# Width of the silicon oxynitride field

**Problem.** Condensed silicon, $\mathrm{Si_3N_4}$, $\mathrm{Si_2N_2O}$ and $\mathrm{SiO_2}$ can exchange oxygen and nitrogen with a gas at temperature $T$. Find the range of gas composition in which $\mathrm{Si_2N_2O}$ is the stable phase. Express the width of this range through the Gibbs energy $\Delta G_r$ of the reaction

$$\mathrm{SiO_2+Si_3N_4=2\,Si_2N_2O},\tag{1}$$

state the conditions under which the expression holds, and evaluate it for a model of a nitrogen anneal at 1900 K and 50 bar.

## Premises and conventions

1. Four condensed phases compete: silicon in its stable condensed form at $T$, the nitride $\mathrm{A=Si_3N_4}$, the oxynitride $\mathrm{B=Si_2N_2O}$ and the oxide $\mathrm{C=SiO_2}$. Each is pure and stoichiometric. Their molar Gibbs energies are taken as independent of pressure, and interfaces carry no energy.
2. The gas is an ideal reservoir with prescribed partial pressures of $\mathrm{O_2}$ and $\mathrm{N_2}$. The standard pressure is $p^\circ$ = 1 bar.
3. The total amount of silicon in the condensed phases is fixed. Oxygen and nitrogen are exchanged with the gas until equilibrium is reached.
4. $\Delta_fG_i$ is the Gibbs energy of formation of one mole of formula units of compound $i$ from condensed silicon and from $\mathrm{O_2}$ and $\mathrm{N_2}$ at $p^\circ$, all at $T$. A reaction Gibbs energy is that of the products minus that of the reactants, per mole of the reaction as written.

Define the dimensionless quantities

$$x=\ln\frac{p_{\mathrm{O_2}}}{p^\circ},\qquad y=\ln\frac{p_{\mathrm{N_2}}}{p^\circ},\qquad g_i=\frac{\Delta_fG_i}{RT}.$$

By premise 2 the chemical potentials of the gases are

$$\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}+RTx,\qquad \mu_{\mathrm{N_2}}=\mu^\circ_{\mathrm{N_2}}+RTy.$$

By Hess's law, reaction (1) has

$$r\equiv\frac{\Delta G_r}{RT}=2g_B-g_A-g_C.\tag{2}$$

No gas takes part in reaction (1), so $r$ is independent of $x$ and $y$.

## Step 1. The stability criterion

At fixed temperature and total pressure, the second law requires the Gibbs energy of the condensed phases and the reservoir together to be a minimum at equilibrium. When the condensed phases take up $n_{\mathrm O}$ moles of oxygen atoms and $n_{\mathrm N}$ moles of nitrogen atoms, the Gibbs energy of the reservoir changes by $-\tfrac12n_{\mathrm O}\mu_{\mathrm{O_2}}-\tfrac12n_{\mathrm N}\mu_{\mathrm{N_2}}$. With $G_{\text{cond}}$ the Gibbs energy of the condensed phases, the quantity to be minimised is therefore

$$\Omega=G_{\text{cond}}-\tfrac12n_{\mathrm O}\mu_{\mathrm{O_2}}-\tfrac12n_{\mathrm N}\mu_{\mathrm{N_2}}.$$

Since the amount of silicon is fixed, the phases must be compared per mole of silicon. Write a compound with $\nu$ silicon atoms in its formula unit as $\mathrm{SiO}_s\mathrm N_t$, and let $\mu^\circ_{\mathrm{Si}}$ be the molar Gibbs energy of condensed silicon. By premise 4, the Gibbs energy of the compound per mole of silicon is

$$\mu^\circ_{\mathrm{Si}}+\frac s2\mu^\circ_{\mathrm{O_2}}+\frac t2\mu^\circ_{\mathrm{N_2}}+\frac{RTg}{\nu}.$$

On subtracting $\tfrac s2\mu_{\mathrm{O_2}}+\tfrac t2\mu_{\mathrm{N_2}}$ the standard potentials of the gases cancel. The contribution to $\Omega$ per mole of silicon is $\mu^\circ_{\mathrm{Si}}+RT\varphi$, with

$$\varphi=\frac g\nu-\frac s2x-\frac t2y.\tag{3}$$

If a fraction $f_i$ of the $n_{\mathrm{Si}}$ moles of silicon is in phase $i$, then

$$\Omega=n_{\mathrm{Si}}\Big(\mu^\circ_{\mathrm{Si}}+RT\sum_i f_i\varphi_i\Big),\qquad f_i\ge0,\qquad \sum_if_i=1.$$

A weighted mean cannot lie below its smallest member. Hence **the stable phase is the one with the lowest $\varphi$**, and phases coexist where they share the lowest value.

## Step 2. The four functions and the natural variable

The triples $(\nu,s,t)$ are $(3,0,\tfrac43)$ for A, $(2,\tfrac12,1)$ for B and $(1,2,0)$ for C. Elemental silicon has $g=s=t=0$. Equation (3) gives

$$\varphi_{\mathrm{Si}}=0,\qquad \varphi_A=\frac{g_A}{3}-\frac{2y}{3},\qquad \varphi_B=\frac{g_B}{2}-\frac x4-\frac y2,\qquad \varphi_C=g_C-x.\tag{4}$$

All three compounds satisfy $2s+3t=4$: three oxygen atoms replace two nitrogen atoms. Substituting $t=(4-2s)/3$ in (3) yields

$$\varphi=\frac g\nu-\frac{2y}{3}-\frac s3\,u,\qquad u\equiv\frac32x-y=\ln\frac{(p_{\mathrm{O_2}}/p^\circ)^{3/2}}{p_{\mathrm{N_2}}/p^\circ}.\tag{5}$$

The term $-2y/3$ is common to A, B and C and drops out of their differences. The competition among the compounds is thus decided by the single variable $u$.

## Step 3. The two boundaries of the oxynitride

From (5), with $s=0$, $\tfrac12$ and $2$,

$$\varphi_B-\varphi_A=\frac{g_B}{2}-\frac{g_A}{3}-\frac u6=\frac{u_{AB}-u}{6},\qquad u_{AB}=3g_B-2g_A,\tag{6}$$

$$\varphi_C-\varphi_B=g_C-\frac{g_B}{2}-\frac u2=\frac{u_{BC}-u}{2},\qquad u_{BC}=2g_C-g_B.\tag{7}$$

The oxynitride lies below the nitride for $u>u_{AB}$ and below the oxide for $u<u_{BC}$. It is therefore the lowest of the three compounds in the interval

$$u_{AB}<u<u_{BC}.\tag{8}$$

The law of mass action gives the same limits. The boundary reactions are

$$\mathrm{2\,Si_3N_4+\tfrac32\,O_2=3\,Si_2N_2O+N_2},\tag{9}$$

$$\mathrm{Si_2N_2O+\tfrac32\,O_2=2\,SiO_2+N_2}.\tag{10}$$

With pure condensed phases, each has the reaction quotient $e^{-u}$. The equilibrium condition $\Delta G^\circ+RT\ln e^{-u}=0$ gives $u=\Delta G^\circ/RT$, which is $3g_B-2g_A$ for (9) and $2g_C-g_B$ for (10).

## Step 4. The width

Subtracting the limits and using (2),

$$\Delta u=u_{BC}-u_{AB}=2g_A+2g_C-4g_B=-2r.\tag{11}$$

The factor 2 follows also from the stoichiometry. Reaction (9) minus reaction (10) is $\mathrm{2\,SiO_2+2\,Si_3N_4=4\,Si_2N_2O}$, which is twice reaction (1).

At fixed nitrogen pressure, (5) gives $x=\tfrac23(u+y)$, so the boundaries lie at

$$x_{AB}=\tfrac23(u_{AB}+y),\qquad x_{BC}=\tfrac23(u_{BC}+y).\tag{12}$$

These are parallel lines of slope $dx/dy=\tfrac23$, separated in $x$ by

$$\Delta x=\tfrac23\Delta u=-\tfrac43r.\tag{13}$$

Both limiting oxygen pressures scale as $p_{\mathrm{N_2}}^{2/3}$, and their ratio is independent of the nitrogen pressure.

## Step 5. The sign of $\Delta G_r$

In the following combination of the functions (4), the terms in $x$ and $y$ cancel:

$$\varphi_B-\left(\tfrac34\varphi_A+\tfrac14\varphi_C\right)=\frac{2g_B-g_A-g_C}{4}=\frac r4.\tag{14}$$

The weights are the fractions of silicon that nitride and oxide supply to reaction (1). There are three cases.

- For $\Delta G_r<0$, the interval (8) has the positive width (11).
- For $\Delta G_r=0$, the two limits merge into a single value of $u$, at which the three compounds have equal $\varphi$.
- For $\Delta G_r>0$, $\varphi_B$ exceeds a weighted mean of $\varphi_A$ and $\varphi_C$, and hence exceeds the smaller of the two, for every $x$ and $y$. The oxynitride has no field.

In the last case nitride and oxide meet directly. Adding (6) and (7) gives $\varphi_C-\varphi_A=\tfrac23(u_{AC}-u)$, so their boundary lies at $u_{AC}=\tfrac12(3g_C-g_A)$.

## Step 6. The limit set by elemental silicon

Let $r<0$. To be stable, the oxynitride must also lie below elemental silicon, $\varphi_B<0$. By (4) this requires

$$x>x_{\mathrm{Si}B}=2g_B-2y.\tag{15}$$

The lower edge of the field is the larger of $x_{AB}$ and $x_{\mathrm{Si}B}$, and the upper edge is $x_{BC}$. From (6), (7), (12) and (15),

$$x_{AB}-x_{\mathrm{Si}B}=\tfrac83(y-y_A),\qquad y_A=\tfrac12g_A,\tag{16}$$

$$x_{BC}-x_{\mathrm{Si}B}=\tfrac83(y-y_C),\qquad y_C=g_B-\tfrac12g_C.\tag{17}$$

At $y=y_A$ one has $\varphi_A=0$, so $p_A=p^\circ e^{y_A}$ is the decomposition pressure of the nitride. There the lower edge passes through the point at which silicon, nitride and oxynitride coexist. At the nitrogen pressure $p_C=p^\circ e^{y_C}$ the two edges meet in the point at which silicon, oxynitride and oxide coexist. Since $y_A-y_C=-r/2>0$, $p_C$ is the lower of the two pressures.

The width at fixed nitrogen pressure is therefore

$$\Delta x=\begin{cases}-\tfrac43r, & y\ge y_A,\\ \tfrac83(y-y_C), & y_C<y<y_A,\\ 0, & y\le y_C.\end{cases}\tag{18}$$

The first two branches join at $y_A$, because $\tfrac83(-r/2)=-\tfrac43r$.

## Result

Under premises 1 to 4, for $\Delta G_r<0$ and a nitrogen pressure at or above $p_A=p^\circ\exp[\Delta_fG_A/(2RT)]$, the field of $\mathrm{Si_2N_2O}$ has the width

$$\boxed{\;\Delta\ln\frac{p_{\mathrm{O_2}}^{3/2}}{p_{\mathrm{N_2}}}=-\frac{2\,\Delta G_r}{RT},\qquad \Delta\ln p_{\mathrm{O_2}}\Big|_{p_{\mathrm{N_2}}}=-\frac{4\,\Delta G_r}{3RT}\;}$$

with pressures in units of $p^\circ$. Below $p_A$, elemental silicon narrows the field according to (18). For positive $\Delta G_r$ the field vanishes.

## Numerical illustration

Take $T$ = 1900 K and $p_{\mathrm{N_2}}$ = 50 bar, so that $RT$ = 15.80 kJ/mol and $y$ = 3.912. The Gibbs energies of formation in the table are assumed round parameters of a model system, and the results that follow belong to that model.

| Phase | Assumed $\Delta_fG_i$ (kJ/mol) | $g_i$ |
|---|---|---|
| A, $\mathrm{Si_3N_4}$ | −100 | -6.330 |
| B, $\mathrm{Si_2N_2O}$ | −370 | -23.421 |
| C, $\mathrm{SiO_2}$ | −570 | -36.082 |

**Conditions.** Equation (2) gives $\Delta G_r$ = −70 kJ/mol and $r$ = -4.431. This is negative, so the field exists. Equations (16) and (17) give $p_A$ = 0.0422 bar and $p_C$ = 0.00461 bar. The nitrogen pressure of the anneal exceeds $p_A$, so the first branch of (18) applies.

**Boundaries.** Equations (6), (7) and (12) give:

| Boundary | $u$ | $x$ | $p_{\mathrm{O_2}}$ (bar) |
|---|---|---|---|
| Nitride and oxynitride | -57.60 | -35.79 | 2.85 × 10⁻¹⁶ |
| Oxynitride and oxide | -48.74 | -29.89 | 1.05 × 10⁻¹³ |

**Check.** Midway between the boundaries, at $x$ = -32.84, equation (4) gives $\varphi_A$ = -4.72, $\varphi_B$ = -5.46 and $\varphi_C$ = -3.24, against $\varphi_{\mathrm{Si}}=0$. The oxynitride has the lowest value, as Step 1 requires of the stable phase.

**Width.** The boxed result gives $\Delta u$ = 8.86 and $\Delta\ln p_{\mathrm{O_2}}$ = 5.91. At 1900 K and 50 bar of nitrogen, the model oxynitride is thus stable from 2.85 × 10⁻¹⁶ bar to 1.05 × 10⁻¹³ bar of oxygen, a factor of 368 or 2.57 decades in oxygen pressure.

The oxygen pressure at the two edges of the model oxynitride field is plotted against the nitrogen pressure at 1900 K, with the oxide stable above the upper edge. To the right of the kink in the lower edge, at $p_A$ = 0.0422 bar, the nitride lies below the field and the edges run parallel, a factor of 368 apart. To the left of the kink, silicon takes the place of the nitride and narrows the field until it closes at $p_C$ = 0.00461 bar, below which the merged curves mark the boundary between silicon and oxide.

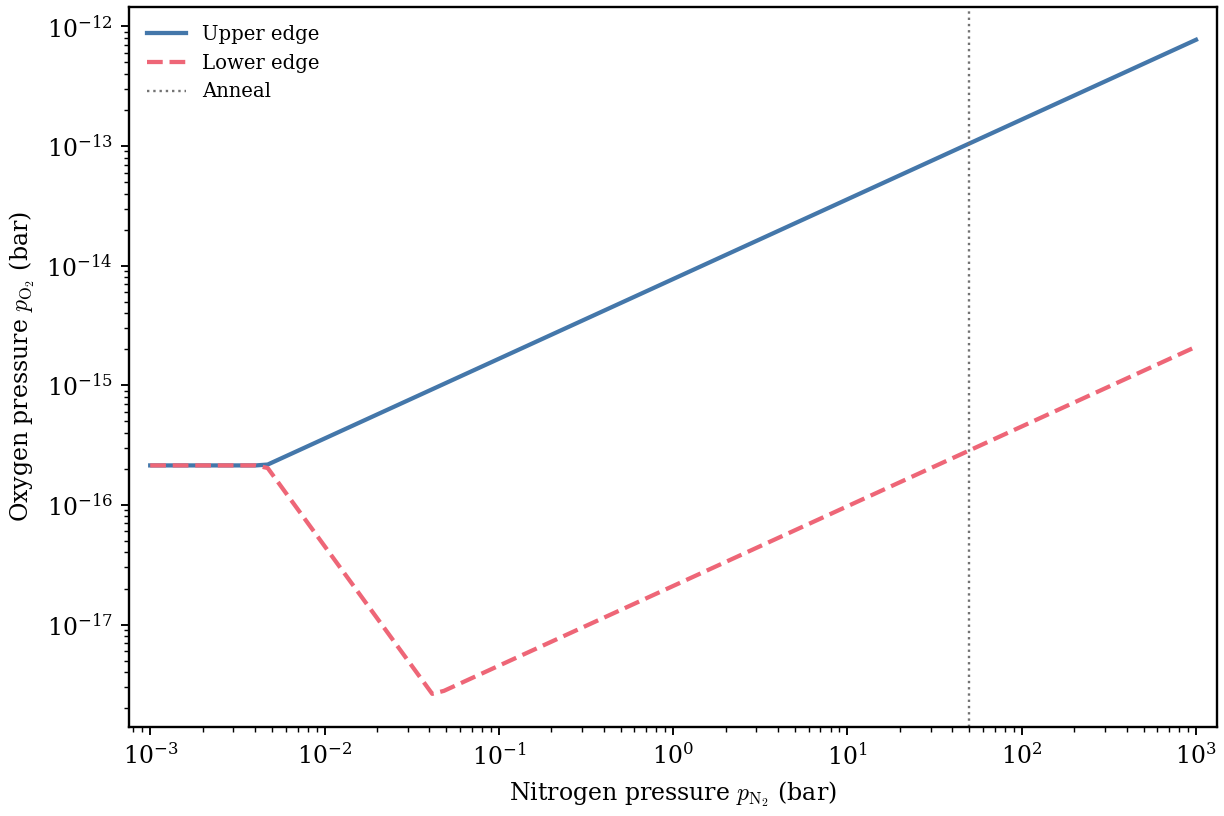

